\section{Fluctuation spectrum of the $\varphi^4$ wall and capillary waves}

\subsection{Premises and conventions}

Adsorbed atoms in a $c(2\times2)$ structure occupy one of the two checkerboard sublattices of a square surface lattice. Let $m$ be the difference of the two sublattice coverages, coarse-grained over many sites. A translation by one lattice constant exchanges the sublattices and maps $m$ to $-m$, so the free energy is even in $m$. The fourfold symmetry of the surface makes the term quadratic in first derivatives isotropic. With $m$ as the one field retained, and with derivatives up to second order and powers up to fourth order, the model for $r<0$ is
\begin{equation}
F[m]=\int d^dx\left[\frac c2(\nabla m)^2+V(m)\right],\qquad
V(m)=\frac u4\left(m^2-m_0^2\right)^2,\qquad m_0^2=\frac{|r|}{u},
\end{equation}
where $c,u>0$. Expanding $V$ gives $-\tfrac12|r|m^2+\tfrac14um^4$ plus a constant that sets the energy of the uniform phases $m=\pm m_0$ to zero. The dimension $d$ is kept general; the adsorbate layer has $d=2$.

The coordinate $x$ runs across the wall and $\mathbf y$, with $d-1$ components, along it. The symbol $\nabla$ acting on functions of $\mathbf y$ contains derivatives along the wall. Configurations have the weight $e^{-F/k_BT}$. Around a uniform phase $V''(m_0)=2|r|$, so the correlation length is
\begin{equation}
\xi_-=\sqrt{\frac{c}{2|r|}} .
\end{equation}

\subsection{Wall profile and tension}

A flat wall $M(x)$ with $M(\pm\infty)=\pm m_0$ makes $F$ stationary:
\begin{equation}
cM''=V'(M)=-|r|M+uM^3 .
\end{equation}
Multiplication by $M'$ and integration from $-\infty$, where $M'$ and $V$ vanish, gives
\begin{equation}
\frac c2M'^2=V(M),\qquad\text{hence}\qquad M'=\sqrt{\frac{u}{2c}}\,(m_0^2-M^2)
\end{equation}
for the rising wall. Separation of variables, with the centre placed at $x=0$, yields
\begin{equation}
M(x)=m_0\tanh\frac{x}{2\xi_-},
\end{equation}
because $m_0\sqrt{u/(2c)}=\sqrt{|r|/(2c)}=1/(2\xi_-)$.

The tension $\sigma$ is the free energy of the flat wall per unit of its $(d-1)$-dimensional area. The gradient and potential parts are equal, so
\begin{equation}
\sigma=c\int_{-\infty}^{\infty}M'^2\,dx
=\frac{c\,m_0^2}{2\xi_-}\int_{-\infty}^{\infty}\operatorname{sech}^4 s\,ds
=\frac{2c\,m_0^2}{3\xi_-},
\end{equation}
where $s=x/(2\xi_-)$ and the last integral equals $4/3$.

\subsection{The fluctuation operator}

For $m=M+\psi$ the term linear in $\psi$ vanishes by stationarity. The quadratic term is
\begin{equation}
F_2=\frac12\int d^{d-1}y\,dx\;\psi\left(\mathcal L-c\nabla^2\right)\psi,\qquad
\mathcal L=-c\frac{d^2}{dx^2}+V''(M).
\end{equation}
Since $V''(M)=-|r|+3uM^2=-|r|+3|r|\tanh^2s$,
\begin{equation}
\mathcal L=-c\frac{d^2}{dx^2}+2|r|-3|r|\operatorname{sech}^2\frac{x}{2\xi_-}.
\end{equation}
In the variable $s$ the prefactor of the derivative is $c/(4\xi_-^2)=|r|/2$. Therefore
\begin{equation}
\mathcal L=\frac{|r|}{2}H_2,\qquad H_2=-\frac{d^2}{ds^2}+4-6\operatorname{sech}^2s .
\end{equation}

\paragraph{Factorisation.} Define, for $l=1,2$,
\begin{equation}
A_l=\frac{d}{ds}+l\tanh s,\qquad A_l^\dagger=-\frac{d}{ds}+l\tanh s .
\end{equation}
Multiplying out, with $(\tanh s)'=\operatorname{sech}^2s$, gives
\begin{align}
A_l^\dagger A_l&=-\frac{d^2}{ds^2}+l^2-l(l+1)\operatorname{sech}^2s,\\
A_lA_l^\dagger&=-\frac{d^2}{ds^2}+l^2-l(l-1)\operatorname{sech}^2s .
\end{align}
Thus $H_2=A_2^\dagger A_2$, while $A_2A_2^\dagger=A_1^\dagger A_1+3$ and $A_1A_1^\dagger=-d^2/ds^2+1$. Two successive exchanges connect $H_2$ to a free operator:
\begin{equation}
A_1A_2H_2=A_1\left(A_1^\dagger A_1+3\right)A_2=\left(-\frac{d^2}{ds^2}+4\right)A_1A_2 .
\end{equation}

\paragraph{Bound states.} The potential approaches its limit exponentially fast, so the bounded solutions of $H_2f=\lambda f$ supply the complete spectral expansion. For such an $f$ the equation bounds $f''$, and with it $f'$. Hence $g=A_1A_2f$ is bounded and obeys $-g''=(\lambda-4)g$. If $\lambda<4$, the solutions of this equation are combinations of growing and decaying real exponentials, none of which is bounded on the whole line except $g=0$. Then $A_1(A_2f)=0$, which integrates to $A_2f=C\operatorname{sech}s$.

If $C=0$, the equation $A_2f=0$ gives $f\propto\operatorname{sech}^2s$ and $\lambda=0$. If $C\neq0$, application of $A_2^\dagger$ gives
\begin{equation}
\lambda f=C A_2^\dagger\operatorname{sech}s=3C\operatorname{sech}s\tanh s .
\end{equation}
The right side is not identically zero, so $\lambda\neq0$ and $f\propto\operatorname{sech}s\tanh s=\tfrac13A_2^\dagger\operatorname{sech}s$. Its eigenvalue follows from
\begin{equation}
H_2A_2^\dagger\operatorname{sech}s=A_2^\dagger(A_1^\dagger A_1+3)\operatorname{sech}s=3A_2^\dagger\operatorname{sech}s .
\end{equation}
There are therefore two bound states, at $\lambda=0$ and $\lambda=3$.

\paragraph{Continuum.} For $\lambda=4+k^2$ the adjoint of the exchange relation turns plane waves into eigenfunctions:
\begin{equation}
f_k=A_2^\dagger A_1^\dagger e^{iks}
=\left(3\tanh^2s-1-k^2-3ik\tanh s\right)e^{iks}.
\end{equation}
For $k\neq0$ the functions $f_k$ and $f_{-k}$ are independent and span the solutions at that $\lambda$. As $s\to\pm\infty$,
\begin{equation}
f_k\to(1\mp ik)(2\mp ik)\,e^{iks}.
\end{equation}
No wave $e^{-iks}$ appears on either side, so the reflection amplitude is zero. The transmission amplitude is
\begin{equation}
t(k)=\frac{(1-ik)(2-ik)}{(1+ik)(2+ik)},\qquad |t(k)|=1 .
\end{equation}

Restoring the factor $|r|/2$ and the physical wave number $\kappa=k/(2\xi_-)$ gives the spectrum of $\mathcal L$:
\begin{equation}
\begin{aligned}
\lambda_0&=0, &&\text{translation mode }\operatorname{sech}^2s,\\
\lambda_B&=\tfrac32|r|, &&\text{breathing mode }\operatorname{sech}s\tanh s,\\
\lambda_\kappa&=2|r|+c\kappa^2, &&\text{reflectionless continuum.}
\end{aligned}
\end{equation}
The first mode is proportional to $M'$, the change of the profile under a small displacement. A modulation of wave vector $\mathbf q$ along the wall adds $cq^2$ to each eigenvalue. The breathing branch $\lambda_B+cq^2$ has the decay length $\sqrt{c/\lambda_B}=2\xi_-/\sqrt3$ along the wall. The translation branch $cq^2$ has no gap.

The plot below shows the two bound branches and the lower edge of the continuum ($\kappa=0$) against $q\xi_-$, with the eigenvalues in units of $|r|$, so that no parameter remains to be fixed. All three curves rise by the same $cq^2$ and keep their spacing. Only the translation branch starts from zero, while the breathing branch runs just below the continuum edge.

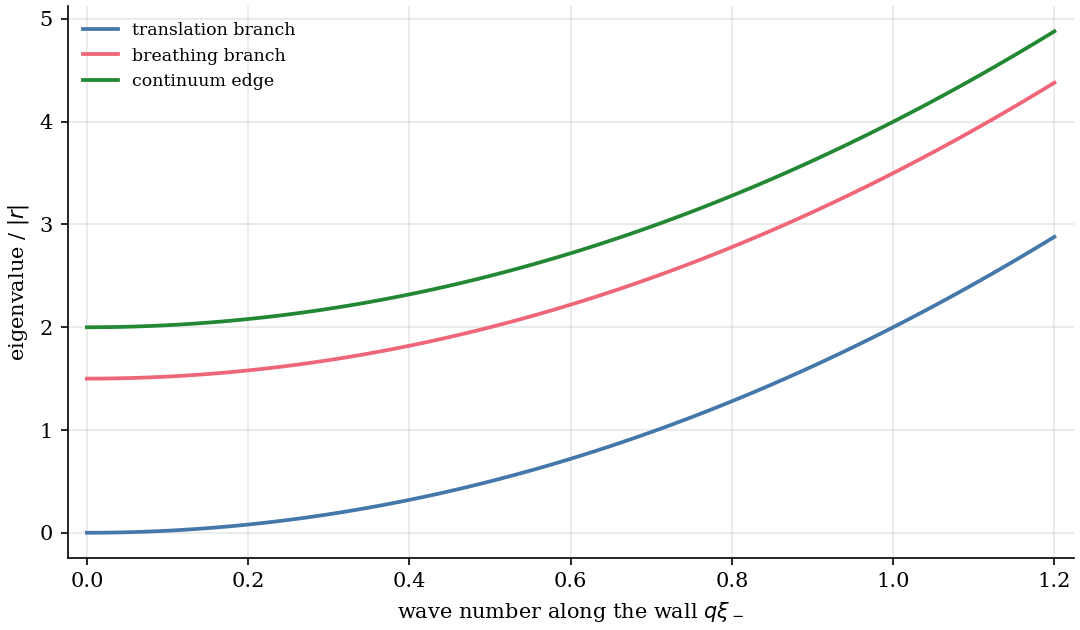

\subsection{Capillary-wave Hamiltonian}

Displacements need not be small compared with $\xi_-$. The translation mode is therefore replaced by a local wall position $h(\mathbf y)$:
\begin{equation}
m(x,\mathbf y)=M(X)+\psi(X,\mathbf y),\quad X=x-h(\mathbf y),\quad \int\psi M'\,dX=0 .
\end{equation}
The last condition, imposed at each $\mathbf y$, prevents $\psi$ from duplicating a displacement.

First set $\psi=0$. Then $\partial_xm=M'$ and $\nabla m=-M'\nabla h$, so
\begin{equation}
F=\int d^{d-1}y\int dX\left[\frac c2M'^2\left(1+(\nabla h)^2\right)+V(M)\right]
=\sigma A+\frac\sigma2\int d^{d-1}y\,(\nabla h)^2,
\end{equation}
where $A$ is the projected area of the wall.

Next consider the term linear in $\psi$. The functional derivative of $F$ at the displaced profile is
\begin{equation}
\frac{\delta F}{\delta m}=-cM''(\nabla h)^2+cM'\nabla^2h,
\end{equation}
since the remaining part $-cM''+V'(M)$ vanishes. The constraint removes the second term. The coupling left over is
\begin{equation}
-c\int d^{d-1}y\,(\nabla h)^2\int dX\,\psi M'' .
\end{equation}
It is of third order in $\psi$ and $\nabla h$ together. To quadratic order the position and the shape of the wall decouple, and the position has the Hamiltonian
\begin{equation}
H[h]=\frac\sigma2\int d^{d-1}y\,(\nabla h)^2 .
\end{equation}

The same coupling fixes the first correction for a uniform slope $p=|\nabla h|$. Minimising $-cp^2\int\psi M''dX+\frac12\int\psi\mathcal L\psi\,dX$ requires $\mathcal L\psi=cp^2M''$. From $\mathcal LM'=0$ one finds $\mathcal L(XM')=-2cM''$, hence $\psi=-\frac12p^2XM'$, which is odd and satisfies the constraint. The energy change per unit projected area is
\begin{equation}
-\frac{cp^2}{2}\int\psi M''\,dX=\frac{cp^4}{4}\int XM'M''\,dX
=-\frac{cp^4}{8}\int M'^2\,dX=-\frac{\sigma p^4}{8}.
\end{equation}
Together with $\sigma(1+p^2/2)$ this reproduces the expansion of $\sigma\sqrt{1+p^2}$, the energy of a tilted flat wall. The Hamiltonian $H$ is thus the leading term for small slopes.

At $\psi=0$ a change $\delta h$ produces $\delta m=-M'\delta h$, whose squared norm is $(\sigma/c)\int(\delta h)^2d^{d-1}y$. This norm does not depend on $h$, so at quadratic order $h$ has a flat integration measure.

\subsection{Mean-square displacement}

\paragraph{Wall in $d=3$.} Take a periodic wall of area $A=L^2$ and write $h=A^{-1/2}\sum_{\mathbf q\neq0}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf y}$, which fixes its mean position. Then $H=\frac\sigma2\sum q^2|h_{\mathbf q}|^2$. The real and imaginary parts of each independent pair $\pm\mathbf q$ are Gaussian, and together they give
\begin{equation}
\langle|h_{\mathbf q}|^2\rangle=\frac{k_BT}{\sigma q^2}.
\end{equation}
Let the mode sum be represented by an integral over $2\pi/L<q<2\pi/\xi_-$. The lower limit is set by the size of the wall, the upper one by the coarse-graining length, chosen as $\xi_-$. With this convention
\begin{equation}
\langle h^2\rangle=\int\frac{d^2q}{(2\pi)^2}\frac{k_BT}{\sigma q^2}
=\frac{k_BT}{2\pi\sigma}\ln\frac{L}{\xi_-}\qquad(d=3).
\end{equation}

\paragraph{Line in $d=2$.} Let a line boundary be held at $h(0)=h(L)=0$. The expansion $h(y)=\sum_{n\ge1}b_n\sin(q_ny)$ with $q_n=n\pi/L$ gives
\begin{equation}
H=\frac{\sigma L}{4}\sum_nq_n^2b_n^2,\qquad
\langle b_n^2\rangle=\frac{2k_BT}{\sigma Lq_n^2}.
\end{equation}
Different modes are uncorrelated. With $\theta=\pi y/L$ and the Fourier series $\sum_{n\ge1}\cos(2n\theta)/n^2=\pi^2/6-\pi\theta+\theta^2$ for $0\le\theta\le\pi$,
\begin{equation}
\langle h^2(y)\rangle=\frac{2k_BTL}{\pi^2\sigma}\sum_{n=1}^{\infty}\frac{\sin^2n\theta}{n^2}
=\frac{k_BT}{\sigma}\,\frac{y(L-y)}{L}\qquad(d=2).
\end{equation}
At the midpoint this equals $k_BTL/(4\sigma)$. The growth with $L$ is linear in $d=2$ and logarithmic in $d=3$.

The sum converges without a short-wavelength cutoff. If it is nevertheless cut at $N=L/\xi_-$ modes, the bound $\sum_{n>N}n^{-2}<1/N$ shows that the midpoint value changes by a fraction smaller than $8\xi_-/(\pi^2L)$. The slope does need the cutoff. Averaged along the line,
\begin{equation}
\overline{\langle h'^2\rangle}=\frac12\sum_{n=1}^{N}q_n^2\langle b_n^2\rangle
=\frac{k_BTN}{\sigma L}=\frac{k_BT}{\sigma\xi_-}.
\end{equation}

\subsection{Illustration: a boundary between $c(2\times2)$ domains}

Consider a model adsorbate layer at 200 K with a domain boundary held at two points 200 nm apart. The assumed parameters are $c=$ 200 meV, $|r|=$ 100 meV/nm$^2$ and $u=$ 125 meV/nm$^2$. In $d=2$ the order parameter is dimensionless, $c$ is an energy and $\sigma$ is an energy per length.

The formulas above give $m_0=$ 0.894 and $\xi_-=$ 1 nm. The breathing mode lies at 150 meV/nm$^2$ and the continuum starts at 200 meV/nm$^2$. Breathing fluctuations decay along the boundary over 1.15 nm. The line tension is $\sigma=$ 107 meV/nm.

At the midpoint the mean-square displacement is 8.08 nm$^2$, so
\begin{equation}
\sqrt{\langle h^2(L/2)\rangle}=\sqrt{\frac{k_BTL}{4\sigma}}=2.84\ \text{nm}.
\end{equation}
This exceeds the length $2\xi_-$ in the argument of the wall profile, which is why the position was treated as a collective coordinate. The bound on the relative effect of the mode cutoff evaluates to 0.41\,\%. The mean-square slope is 0.162, below one fifth. These values belong to the model with the stated parameters, in the quadratic approximation for $h$ and $\psi$.